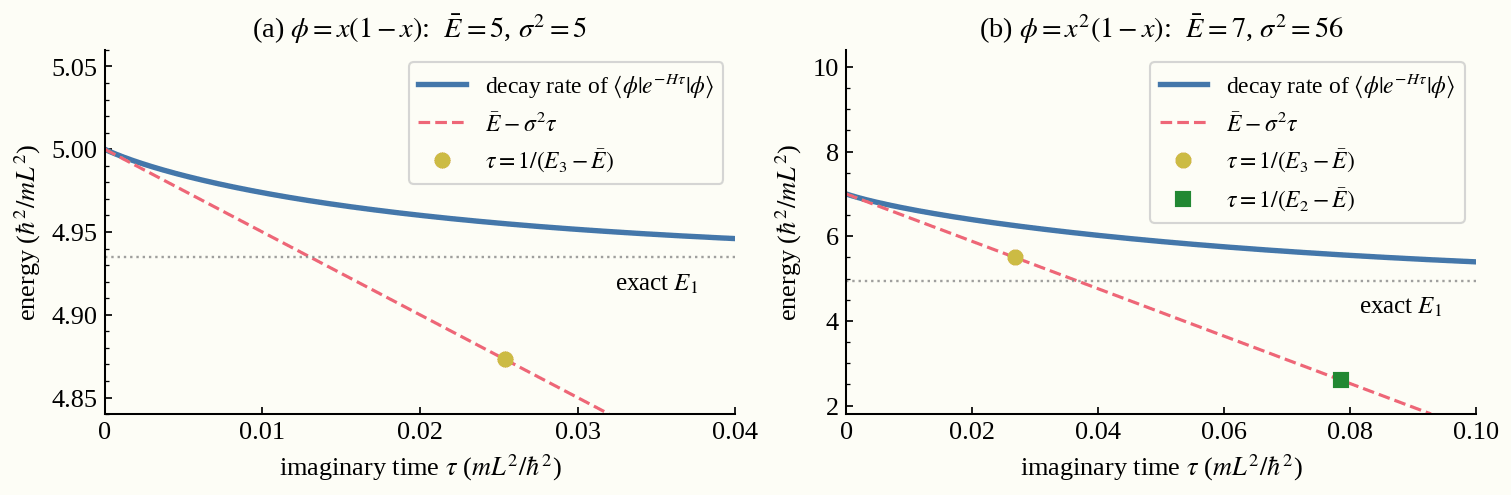

**Both panels, left edge.** A particle sits in a hard-walled box of length $L$, in a trial state $\phi$ ($x$ in units of $L$). Repeated energy measurements on $\phi$ would give a mean $\bar E$ and a variance $\sigma^2$. The blue curve is the logarithmic decay rate of an overlap, which could be found by propagating $\phi$ in imaginary time, without sorting it into energy levels. Here it is summed from the exact levels $E_n$ and their weights, which gives the same curve. It starts at $\bar E$. Each level's weight shrinks as $e^{-E_n\tau}$, high levels fastest, so the mean falls at a rate equal to the variance. Scatter in one procedure is slope in the other.

**(a), dashed line.** This line is drawn to fall at the rate $\sigma^2$: by $\tau=0.03$ it has dropped $0.15$, and $0.15/0.03=5$. The blue curve sets off along it, then bends away.

**(a), blue curve, from 0.03 to 0.04.** The slope here is the variance of the mixture that survives. Take the drop and divide by $0.01$: you should find roughly a tenth of the initial value. Yet the ground state held 99.86% of the weight from the start. Almost all the variance belonged to the remaining 0.14%, and that is what is dying out.

**(a), yellow circle.** Follow the initial tangent to $\tau=1/(E_3-\bar E)$ and its height is Temple's lower bound on $E_1$, $\bar E-\sigma^2/(E_3-\bar E)$. Compare its distance below the dotted line with the distance from that line up to the blue curve's starting point. The early decay has bracketed the ground energy almost symmetrically.

**(b), yellow circle and green square.** Now see which side of the dotted line the circle is on. The bound requires that $\phi$ contain no level between $E_1$ and the one used to set $\tau$. In (a), mirror symmetry removes $E_2$; here $\phi$ is lopsided and contains it. The tangent must be followed further, to the square, where the bound is valid again but loose.